# Normal subgroups, factor groups and semidirect structure of point groups

## Question

(a) Show that a subgroup is normal if and only if it is a union of conjugacy classes, and that $G/\ker\varphi\cong\varphi(G)$ for a homomorphism $\varphi$ of a finite group $G$.
(b) Show that $D_n=C_n\rtimes C_2$.
(c) Use the four body diagonals of a cube to show that $O\cong S_4$, and find all normal subgroups of $O$.
(d) Show that $T\cong A_4$, $T=D_2\rtimes C_3$, $O=D_2\rtimes D_3$, $O/D_2\cong D_3$ and $T_d\cong S_4$.
(e) Show that $I$ is simple and that $I\cong A_5$.
(f) Apply the result to the four L valleys of Ge under uniaxial stress.

**Premises and conventions.** All groups are finite. In a product $ab$, the factor $b$ acts first. Rotations are active, and $R(\mathbf n,\alpha)$ is the rotation by $\alpha$ about the directed axis $\mathbf n$. For a rotation $g$,

$$gR(\mathbf n,\alpha)g^{-1}=R(g\mathbf n,\alpha).\qquad(1)$$

A subgroup $N$ is normal if $gNg^{-1}=N$ for every $g\in G$. The class of $x$ is the set of all $gxg^{-1}$. The notation $G=N\rtimes H$ means that $N$ is a normal subgroup, $H$ is a subgroup, $N\cap H=\{e\}$ and $NH=G$. Lagrange's theorem and the orbit-stabiliser theorem are used.

## Solution

### (a) Classes, kernels and factor groups

Let $N$ be normal and $x\in N$. Then every $gxg^{-1}$ lies in $N$, so $N$ contains the whole class of $x$. Hence $N$ is the union of the classes of its elements.

Conversely, let the subgroup $N$ be a union of classes. Then $gNg^{-1}\subseteq N$ for every $g$. Replacing $g$ by $g^{-1}$ gives $N\subseteq gNg^{-1}$, so the two sets are equal and $N$ is normal.

For normal $N$ the cosets multiply as

$$aN\,bN=ab\,(b^{-1}Nb)\,N=abN .$$

They form the factor group $G/N$, with identity $N$ and inverses $a^{-1}N$.

Now let $K=\ker\varphi$. For $k\in K$, $\varphi(gkg^{-1})=\varphi(g)\varphi(g)^{-1}=e$, so $K$ is normal. Moreover,

$$\varphi(a)=\varphi(b)\iff a^{-1}b\in K\iff aK=bK .$$

The map $aK\mapsto\varphi(a)$ is therefore well defined and injective. It respects products and reaches all of $\varphi(G)$. Hence

$$G/K\cong\varphi(G),\qquad |G|=|K|\,|\varphi(G)|.\qquad(2)$$

**Criterion for a semidirect product.** Let $N$ be normal, $N\cap H=\{e\}$ and $|N||H|=|G|$. If $nh=n'h'$, then $n'^{-1}n=h'h^{-1}\in N\cap H$, so $n=n'$ and $h=h'$. The $|N||H|$ products $nh$ are thus distinct and fill $G$, which gives $G=N\rtimes H$. The product law is

$$(nh)(n'h')=n\,(hn'h^{-1})\;hh' .$$

The map $h\mapsto hN$ from $H$ to $G/N$ has kernel $H\cap N=\{e\}$. It is onto, because $nhN=h(h^{-1}nh)N=hN$. Therefore

$$G=N\rtimes H\ \Rightarrow\ G/N\cong H.\qquad(3)$$

### (b) The dihedral groups

For $n\ge2$, $D_n$ has order $2n$ and is generated by $r=R(\hat z,2\pi/n)$ and $s=R(\hat x,\pi)$. Since $s\hat z=-\hat z$, equation (1) gives

$$srs^{-1}=R(-\hat z,2\pi/n)=r^{-1}.$$

Conjugation by $r$ leaves each power of $r$ fixed, and conjugation by $s$ inverts it. So $C_n=\{r^k\}$ is normal. The element $s$ reverses $\hat z$ and is not in $C_n$. With $H=\{e,s\}$ the orders satisfy $n\cdot2=2n$, and the criterion gives $D_n=C_n\rtimes C_2$.

### (c) The group $O$ acting on the body diagonals

$O$ is the group of rotations that preserve the cube with vertices $(\pm1,\pm1,\pm1)$. Such a rotation permutes the face centres $\pm\hat x,\pm\hat y,\pm\hat z$, so its matrix is a signed permutation matrix. Conversely, every signed permutation matrix preserves the vertices. There are $2^3\cdot3!=48$ of them. Multiplication by $-1$ pairs determinant $+1$ with determinant $-1$, so $|O|=24$.

Choose one vector along each diagonal:

$$\mathbf d_1=(1,1,1),\ \mathbf d_2=(1,-1,-1),\ \mathbf d_3=(-1,1,-1),\ \mathbf d_4=(-1,-1,1).$$

The action on the four lines is a homomorphism $\varphi:O\to S_4$.

**Its kernel.** Let $R$ fix every line, so that $R\mathbf d_i=s_i\mathbf d_i$ with $s_i=\pm1$. Applying $R$ to $\sum_i\mathbf d_i=0$ gives $\sum_i s_i\mathbf d_i=0$. Since $\det(\mathbf d_1,\mathbf d_2,\mathbf d_3)=4\neq0$, the first three vectors are independent. All linear relations among the four vectors are then multiples of $\sum_i\mathbf d_i=0$. So all $s_i$ are equal and $R=\pm1$. As $\det R=1$, $R$ is the identity.

By (2), $|\varphi(O)|=24=|S_4|$, hence $O\cong S_4$.

**Classes.** Classes of $S_4$ are labelled by cycle type. Acting on the $\mathbf d_i$ with one representative of each kind gives:

| Rotation | Image of $(x,y,z)$ | Permutation of lines | Class size |
|---|---|---|---|
| $E$ | $(x,y,z)$ | identity | 1 |
| $C_2$ about $[001]$ | $(-x,-y,z)$ | $(1\,4)(2\,3)$ | 3 |
| $C_3$ about $[111]$ | $(z,x,y)$ | $(2\,3\,4)$ | 8 |
| $C_4$ about $[001]$ | $(-y,x,z)$ | $(1\,2\,4\,3)$ | 6 |
| $C_2'$ about $[110]$ | $(y,x,-z)$ | $(1\,4)$ | 6 |

**Normal subgroups.** By (a), the order of a normal subgroup is 1 plus a sum of some of the sizes 3, 8, 6, 6. By Lagrange it divides 24, so a proper subgroup has order at most 12. The sums in this range, apart from 1, are 4, 7, 9, 10 and 12. Of these, 4 and 12 divide 24. The candidates are:

- $\{E,3C_2\}$, the diagonal matrices of determinant 1. They are closed under products and form $D_2$.
- $\{E,3C_2,8C_3\}$, which $\varphi$ maps onto the even permutations $A_4$. It is therefore a subgroup.

The normal subgroups of $O$ are thus $\{E\}$, $D_2$, the group of order 12, and $O$ itself.

### (d) $T$, $O$ and $T_d$

**$T\cong A_4$.** $T$ consists of the rotations that preserve the tetrahedron with vertices $\mathbf d_1,\dots,\mathbf d_4$. They also preserve the set $\{\pm\mathbf d_i\}$, so $T\subset O$. The $\mathbf d_i$ are the cube vertices with $xyz=+1$. A signed permutation matrix multiplies $xyz$ by the product $\sigma$ of its three signs. So $T$ is the kernel of $\sigma:O\to\{\pm1\}$. The matrix of $C_4$ has $\sigma=-1$, so (2) gives $|T|=12$. By (c) there is one normal subgroup of that order, and therefore $T=\{E,3C_2,8C_3\}\cong A_4$.

**$T=D_2\rtimes C_3$.** $D_2$ is normal in $O$ and hence in $T$. Take $C_3$ about $[111]$. Its non-trivial elements have order 3 and those of $D_2$ have order 2, so the intersection is $\{E\}$. Since $4\cdot3=12$, the criterion applies. By (1), $C_3$ permutes the three half-turns cyclically; for example, $C_3\,C_2(z)\,C_3^{-1}=C_2(x)$.

**$O=D_2\rtimes D_3$.** Let $H$ be the subgroup of $O$ that fixes the line of $\mathbf d_1$. Under $\varphi$ it corresponds to the permutations of lines 2, 3 and 4, so $|H|=6$. It contains $C_3$ about $[111]$ and the half-turn $(x,y,z)\mapsto(-y,-x,-z)$ about the perpendicular axis $[1\bar10]$. These generate a $D_3$ of order 6, so $H=D_3$. Each half-turn in $D_2$ acts as a double transposition and fixes no diagonal, hence $D_2\cap H=\{E\}$. With $4\cdot6=24$, the criterion and (3) give

$$O=D_2\rtimes D_3,\qquad O/D_2\cong D_3 .$$

**$T_d\cong S_4$.** $T_d$ consists of all orthogonal matrices that preserve $\{\mathbf d_i\}$. These are the signed permutation matrices with $\sigma=+1$, and there are $4\cdot3!=24$ of them. One that fixes all four vertices fixes a basis and is the identity. The action on the vertices is thus injective, and equality of orders gives $T_d\cong S_4\cong O$.

### (e) The icosahedral group

**Premises.** $I$ acts transitively on the 12 vertices, 20 faces and 30 edges of a regular icosahedron. The stabilisers of a vertex, a face and an edge are cyclic of order 5, 3 and 2. Hence $|I|=12\cdot5=60$.

**Classes.** By (1), conjugation carries a rotation about one vertex direction to the rotation by the same angle about every other vertex direction. The angle $2\pi/5$ gives one class of 12 elements, and $4\pi/5$ gives another 12. The angle $2\pi/3$ about the face directions gives 20. For half-turns, opposite edge directions give the same rotation, which leaves 15. The count $1+12+12+20+15=60$ shows that the list is complete.

**Simplicity.** A proper normal subgroup has an order that divides 60 and is at most 30. The sums of class sizes in this range that include the identity are 1, 13, 16, 21, 25 and 28. Of these, 1 alone divides 60, so $I$ is simple.

**$I\cong A_5$.** Place the vertices at the cyclic permutations of $(0,\pm1,\pm\tau)$ with $\tau=(1+\sqrt5)/2$. The group $T$ of part (d) changes signs in pairs and permutes coordinates cyclically, so $T\subset I$. Consider the triad of coordinate axes. Its stabiliser in $I$ contains $T$ and lies in $O$, so its order is a multiple of 12 that divides both 24 and 60. That order is 12, and the orbit of the triad has $60/12=5$ members.

$I$ permutes these five triads transitively, so the kernel of $I\to S_5$ is not all of $I$. By simplicity it is trivial. The even elements of the image form a normal subgroup of index 1 or 2, and simplicity excludes index 2. So the image lies in $A_5$. Since $|A_5|=60$, $I\cong A_5$.

### (f) The L valleys of Ge under stress

**The four valleys.** With cubic lattice constant $a$, the L points are $\pm(\pi/a)\mathbf d_i$. The two signs differ by $(2\pi/a)\mathbf d_i$, a reciprocal lattice vector of the face-centred cubic lattice. So there are four L points, one for each body diagonal, and $O$ permutes them through $\varphi$.

**Model.** One conduction valley sits at each L point. With $\mathbf n_i=\mathbf d_i/\sqrt3$, a small uniform strain $\varepsilon$ shifts its electron energy by

$$\Delta E_i=\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\,\mathbf n_i\cdot\varepsilon\,\mathbf n_i .$$

The shift is unchanged when a rotation $g$ acts on both $\mathbf n_i$ and $\varepsilon$, because $(g\mathbf n_i)\cdot(g\varepsilon g^{T})(g\mathbf n_i)=\mathbf n_i\cdot\varepsilon\,\mathbf n_i$ and the trace is invariant. Tension is positive, and linear cubic elasticity holds.

**Stress along $[001]$.** The strain is diagonal and commutes with the diagonal matrices of $D_2$, so $g\varepsilon g^T=\varepsilon$ for $g\in D_2$. The half-turns of $D_2$ carry $\mathbf d_1$ to each of the other three diagonals. All four valleys shift equally.

**Stress $X$ along $[111]$.** The subgroup $H=D_3$ preserves the strain. It fixes valley 1 and permutes valleys 2, 3 and 4 transitively, so those three stay degenerate. Every component of the stress tensor is $X/3$. Hooke's law gives equal diagonal strains $p$ and equal off-diagonal tensor strains $q$:

$$p=\frac{X}{3(C_{11}+2C_{12})},\qquad q=\frac{X}{6C_{44}} .$$

The sum $n_xn_y+n_yn_z+n_zn_x$ is $1$ for valley 1 and $-1/3$ for the others. Hence $\mathbf n_1\cdot\varepsilon\,\mathbf n_1=p+2q$, and the other three valleys have $p-2q/3$. The terms in $\Xi_d$ and $p$ cancel in the difference:

$$\Delta E_1-\Delta E_{2,3,4}=\frac83\,\Xi_u\,q=\frac{4\,\Xi_u X}{9\,C_{44}} .$$

**Numbers.** The compiled values for Ge are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (Råsander 2015). Take a tension of 0.5 GPa and an assumed deformation potential $\Xi_u$ = 16 eV. Then $p$ = 0.0741 % and $q$ = 0.124 %. In this model the $[111]$ valley lies 53.1 meV above the other three, whereas the same tension along $[001]$ leaves all four valleys degenerate.

The angle $\theta$ by which the tension is tilted from $[001]$ towards $[110]$ is varied in the figure, which shows the valley energies relative to their mean for $X$ = 0.5 GPa, $\Xi_u$ = 16 eV and $C_{44}$ = 67 GPa. All four valleys coincide at $[001]$, and at $[111]$, where $\theta$ = 54.7°, valleys 2, 3 and 4 meet below valley 1. Between these two directions valley 4 separates from valleys 2 and 3, and at $[110]$ the valleys form two degenerate pairs.

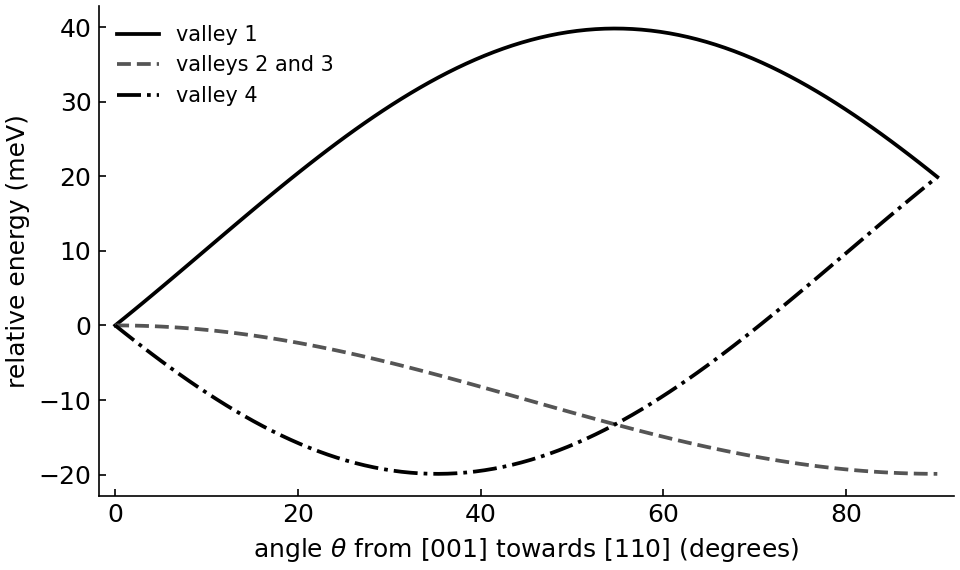

